# Anisotropic magnetoresistance of a strong ferromagnet from one d shell

A current meets a different resistivity when it flows along the magnetization ($\rho_\parallel$) than when it flows across it ($\rho_\perp$). The Campbell–Fert–Jaoul law gives the difference for a strong ferromagnet with weak spin–orbit mixing:

$$\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}\simeq g\,(a-1),\qquad a=\frac{\rho_\downarrow}{\rho_\uparrow},\qquad g\simeq\frac34\left(\frac{\lambda}{\Delta}\right)^2 .$$

Here $\uparrow$ is the majority spin, $\downarrow$ the minority spin, $\lambda$ the spin–orbit energy and $\Delta$ the exchange splitting of the d states. One d shell and one s wave per spin suffice to derive the law, and the spin–orbit problem reduces to two-level problems.

## The model

The model stands for dilute Co in Ni with a large ratio $a$. Its energies and resistivity ratios are assumed, so its results belong to the model. The premises are:

1. The magnetization lies along $z$. Spin and orbital angular momentum are in units of $\hbar$.
2. Each spin channel has one s wave, which travels along the current direction $\mathbf n$. The channel resistivity is proportional to its scattering rate. The two channels conduct in parallel, without spin-flip scattering between them.
3. An impurity scatters s waves into d states through a spherical, spin-independent potential.
4. Without spin–orbit coupling, the five majority d states have no density of states at the Fermi level, and the five minority d states have equal densities there. With the coupling on, the five upper eigenstates keep these equal densities, and the five lower ones still have none.
5. The majority channel also has an isotropic s–s resistivity $\rho_s$. The minority resistivity comes entirely from s–d scattering and equals $\rho_d$ without spin–orbit coupling.

The d-shell Hamiltonian is

$$H=-\Delta S_z+\frac{\lambda}{2}\left(L_+S_-+L_-S_+\right).$$

It contains the spin-flip part of $\lambda\,\mathbf L\cdot\mathbf S$. The remaining part, $\lambda L_zS_z$, is restored further below.

## Step 1: solve the two-level problems

The coupling connects $|m,\downarrow\rangle$ to $|m-1,\uparrow\rangle$ and to no other state. In this pair,

$$H_m=\frac12\begin{pmatrix}\Delta&\lambda c_m\\ \lambda c_m&-\Delta\end{pmatrix},\qquad c_m^2=6-m(m-1).$$

The pairs with $m=0,1$ have $c_m^2=6$, and those with $m=-1,2$ have $c_m^2=4$. The states $|{-2},\downarrow\rangle$ and $|2,\uparrow\rangle$ have no partner and stay pure.

With $\varepsilon=\lambda/\Delta$, the majority-spin weight in the upper state of a pair is

$$p_{c^2}=\frac12\left(1-\frac{1}{\sqrt{1+c^2\varepsilon^2}}\right).$$

The two weights needed are therefore $p_6$ and $p_4$. A majority s electron can now enter an upper d state through this admixture.

## Step 2: project the s wave on the d shell

Because the potential is spherical, an s wave along $\mathbf n$ couples to the d orbital that is axially symmetric about $\mathbf n$. For a current along $z$ this is the orbital $m=0$. For a current along $x$ it is

$$d_{3x^2-r^2}=-\frac12\,Y_{2,0}+\sqrt{\frac38}\left(Y_{2,2}+Y_{2,-2}\right).$$

Let $w$ be the weight of the majority-spin version of this orbital in the five upper eigenstates. The golden rule with equal densities of states makes the majority s–d resistivity $w\rho_d$.

- **Current along the magnetization:** the orbital $|0,\uparrow\rangle$ belongs to the pair $m=1$, so $w_\parallel=p_6$.
- **Current across the magnetization:** the component $|0,\uparrow\rangle$ has weight $1/4$ and contributes $p_6/4$. The component $|{-2},\uparrow\rangle$ has weight $3/8$ and contributes $3p_4/8$. The unpaired $|2,\uparrow\rangle$ contributes nothing. Hence $w_\perp=p_6/4+3p_4/8$.

Interference terms vanish, because the projector on the upper states conserves $L_z+S_z$ and the components differ in $m$ at equal spin.

The same count for the minority orbital gives the weight $1-w$ in the upper states, with the same $w_\parallel$ and $w_\perp$. The channel resistivities are therefore

$$\rho_\uparrow=\rho_s+w\rho_d,\qquad \rho_\downarrow=(1-w)\rho_d .$$

Spin–orbit mixing moves s–d resistivity from the minority to the majority channel, and the amount depends on the current direction.

## Step 3: add the channels in parallel

For either direction,

$$\rho=\frac{\rho_\uparrow\rho_\downarrow}{\rho_\uparrow+\rho_\downarrow},\qquad \rho_\uparrow+\rho_\downarrow=\rho_s+\rho_d .$$

The denominator does not depend on direction. Define $a$ from the channel resistivities for perpendicular current, with spin–orbit coupling on, and define $g$ as the fraction of $\rho_{\downarrow\perp}$ that is transferred in addition when the current turns parallel:

$$a=\frac{\rho_{\downarrow\perp}}{\rho_{\uparrow\perp}},\qquad g=\frac{w_\parallel-w_\perp}{1-w_\perp}.$$

Then $\rho_{\uparrow\parallel}=\rho_{\uparrow\perp}+g\rho_{\downarrow\perp}$ and $\rho_{\downarrow\parallel}=(1-g)\rho_{\downarrow\perp}$. Division of the two products gives

$$\boxed{\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}=(1+ga)(1-g)-1=g(a-1)-g^2a}$$

This is the exact result of the model. The term $ga$ is the relative rise of the majority resistivity, and $-g$ is the relative fall of the minority resistivity. Since $p_6>p_4$, $g$ is positive, and the magnetoresistance is positive for $a>1/(1-g)$.

## Step 4: recover the general law

For small $\varepsilon$,

$$w_\parallel=\frac32\varepsilon^2+\dots,\qquad w_\perp=\frac34\varepsilon^2+\dots,\qquad g=\frac34\varepsilon^2-\frac{27}{8}\varepsilon^4+\dots$$

At fixed $a>1$, substitution into the boxed result gives

$$\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}=\frac34\varepsilon^2(a-1)\left[1-\left(\frac92+\frac34\,\frac{a}{a-1}\right)\varepsilon^2+\dots\right].$$

The leading term is the Campbell–Fert–Jaoul law, and the bracket gives the first correction for this Hamiltonian.

## Numbers

Take the assumed values $\lambda=$ 100 meV and $\Delta=$ 1 eV, so $\varepsilon=$ 0.100. The weights are $w_\parallel=$ 0.0144 and $w_\perp=$ 0.00723. They give $g=$ 0.00718, while the leading form $3\varepsilon^2/4$ gives 0.00750.

The bare ratio $b=\rho_d/\rho_s$ is also assumed. It is related to $a$ by

$$a=\frac{b(1-w_\perp)}{1+bw_\perp}.$$

The table compares the exact model with the leading law, first with $a$ and then with $b$ in place of $a$.

| $b$ (assumed) | $a$ | exact, % | $\frac34\varepsilon^2(a-1)$, % | $\frac34\varepsilon^2(b-1)$, % |
|---:|---:|---:|---:|---:|
| 5 | 4.79 | 2.70 | 2.84 | 3 |
| 20 | 17.3 | 11.6 | 12.3 | 14.2 |
| 100 | 57.6 | 40.3 | 42.5 | 74.2 |

In all three rows the law with $a$ lies above the exact value, and the law with $b$ lies higher still. The formula for $a$ shows why: the bare ratio omits the factor $1+bw_\perp$, which is 1.72 in the last row. A two-channel analysis of this model should therefore use the ratio that includes spin–orbit mixing.

The same factor limits the effect. As $\rho_s\to0$ at fixed $\varepsilon$,

$$\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}\to\frac{w_\parallel(1-w_\parallel)}{w_\perp(1-w_\perp)}-1,$$

which is 97.1 % for the assumed energies. If $\varepsilon\to0$ is taken afterwards, the limit is 100 %, because $w_\parallel/w_\perp\to2$.

The exact magnetoresistance is compared with the leading law, taken once with $a$ and once with $b$ in place of $a$, as the bare ratio $b$ varies at fixed $\lambda=$ 100 meV and $\Delta=$ 1 eV. The three curves lie close together at small $b$. At large $b$ the exact result and the law with $a$ level off, while the law with $b$ keeps rising far above the limit.

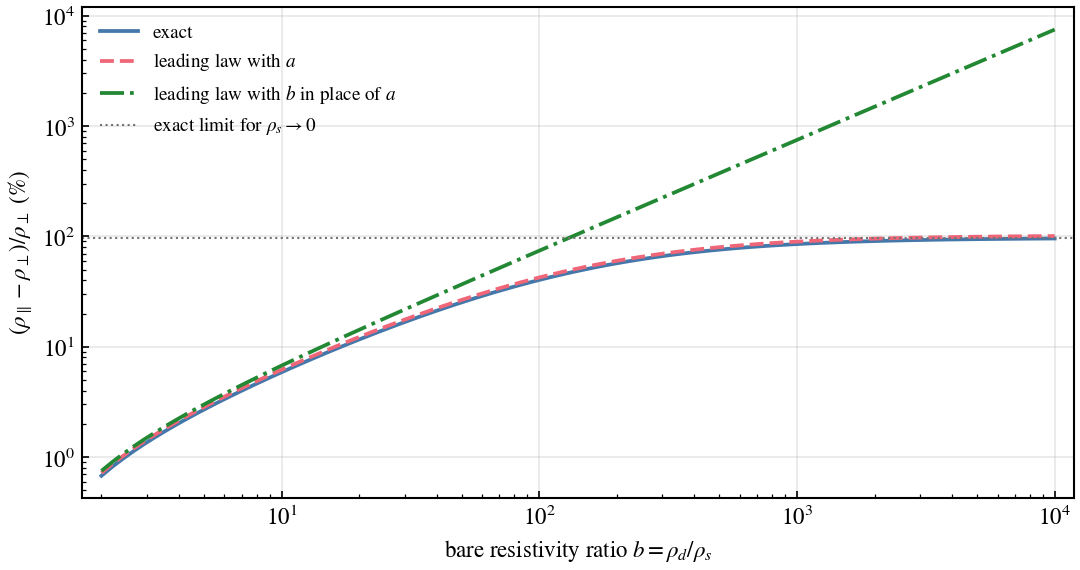

## Any angle between current and magnetization

Let $\theta$ be the angle between $\mathbf n$ and the magnetization. To second order in $\varepsilon$, the admixture is

$$w(\theta)=\frac{\varepsilon^2}{4}\langle L_-L_+\rangle=\frac{\varepsilon^2}{4}\left(6-\langle L_z^2\rangle\right),$$

because $\langle L_z\rangle=0$ in the real orbital. The orbital has no angular momentum along $\mathbf n$, so its $\langle L^2\rangle=6$ is shared equally by the two transverse axes. Hence $\langle L_z^2\rangle=3\sin^2\theta$, and

$$w(\theta)=\frac34\varepsilon^2(1+\cos^2\theta),\qquad \rho(\theta)\simeq\rho_\perp\left[1+\frac34\varepsilon^2(a-1)\cos^2\theta\right].$$

At constant current, the voltage along a uniformly magnetized strip follows the same $\cos^2\theta$ dependence.

## Restoring the longitudinal spin–orbit term

Adding $\lambda L_zS_z$ changes the level separation in pair $m$ from $\Delta$ to $\Delta-\lambda(m-\frac12)$. The pairs stay separate, and the upper-state admixture becomes

$$p_m=\frac12\left[1-\frac{1-\varepsilon(m-\frac12)}{\sqrt{1-(2m-1)\varepsilon+\frac{25}{4}\varepsilon^2}}\right].$$

The majority channel now gains $w_{\uparrow\parallel}=p_1$ or $w_{\uparrow\perp}=p_1/4+3p_{-1}/8$. The minority channel loses $w_{\downarrow\parallel}=p_0$ or $w_{\downarrow\perp}=p_0/4+3p_2/8$. Gain and loss are no longer equal, but both anisotropies start with $3\varepsilon^2/4$:

$$w_{\uparrow\parallel}-w_{\uparrow\perp}=\frac34\varepsilon^2(1+3\varepsilon)+\dots,\qquad w_{\downarrow\parallel}-w_{\downarrow\perp}=\frac34\varepsilon^2(1-3\varepsilon)+\dots$$

Adding the channels in parallel gives, through third order at fixed $a$,

$$\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}=\frac34\varepsilon^2\left[(a-1)+3\varepsilon\,\frac{a^2+1}{a+1}\right]+\dots$$

The leading law is unchanged, but its first correction is now linear in $\varepsilon$. For $b=$ 20, the full coupling gives 15.0 %, against 11.6 % with the spin-flip part alone.

## A background in both channels

Suppose that the s–s resistivity $\rho_s$ is also present in the minority channel:

$$\rho_\downarrow=\rho_s+(1-w)\rho_d .$$

The transferred resistivity is still proportional to $\rho_d$, which is now $\rho_\downarrow-\rho_\uparrow$ at zeroth order in $\varepsilon$. The leading result becomes

$$\frac{\rho_\parallel-\rho_\perp}{\rho_\perp}\simeq\frac34\varepsilon^2\,\frac{(a-1)^2}{a}=\frac34\varepsilon^2(a-1)\left(1-\frac1a\right).$$

The extra factor tends to 1 for large $a$. The form $g(a-1)$ thus follows at leading order for any fixed $a>1$ when the minority resistivity is entirely s–d. With an equal background in both channels, it follows when $a$ is also large.